# Hopping on a ring of three wells

A methyl-like top turns in a cosine potential with three equal wells. Its moment of inertia and barrier are chosen values, and its levels come from numerical diagonalization in the torsional angle alone. The curves show the energy for any phase step $\theta$ between neighbouring wells; the ring of three selects the marked points.

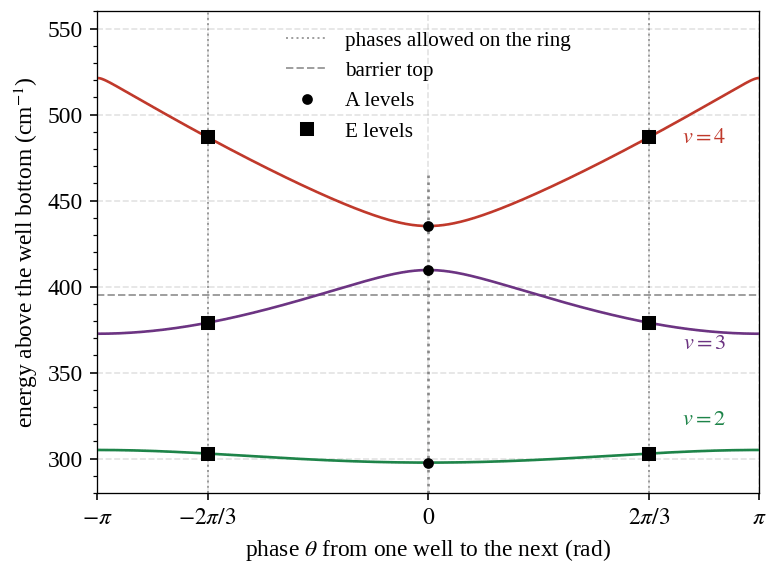

## Exercise

Suppose that each well contributes one state, coupled only to its nearest neighbours:

$$E(\theta)=c+2t\cos\theta .$$

1. **Green curve.** Find $t$ from the A and E levels, then predict the energy at $\theta=\pi$. Does the curve agree?
2. **Purple curve.** Repeat. What does the sign of $t$ say about the wave function between the wells?
3. **Red curve.** Repeat. Could the marked levels alone have revealed the misfit? If not, what is the smallest larger ring, with identical wells and barriers, that could?

## Solution

**1.** The model puts A at $c+2t$ and E at $c-t$, so $t=(E_A-E_E)/3$ and $E(\pi)=E_A-4t$. With readings of 298 and 303 cm⁻¹, $t\approx-1.7$ cm⁻¹ and the predicted edge is about 305 cm⁻¹. The green curve ends there.

**2.** Now A lies above E: 410 against 379 cm⁻¹. Thus $t\approx+10$ cm⁻¹. The $v=3$ well state is odd, so facing lobes of neighbouring wells have opposite signs. Joining the wells in phase puts a node at the barrier top, which raises A. The predicted edge is 369 cm⁻¹; the curve stops about 4 cm⁻¹ higher.

**3.** From 435 and 487 cm⁻¹, $t\approx-17$ cm⁻¹ and the predicted edge is 504 cm⁻¹. The curve reaches about 521 cm⁻¹.

The marked levels cannot reveal this: two distinct energies always fit two parameters, $c$ and $t$. On three wells, a second-neighbour hop even ends where a first-neighbour hop the other way does.

Four wells suffice. They select $\theta=0,\pm\pi/2,\pi$, giving three distinct energies. Nearest-neighbour hopping requires the middle one to lie halfway between the outer two, at $(435+521)/2=478$ cm⁻¹. Follow the red curve to $\theta=\pi/2$, three quarters of the way from 0 to the E marker: it passes clearly below that value.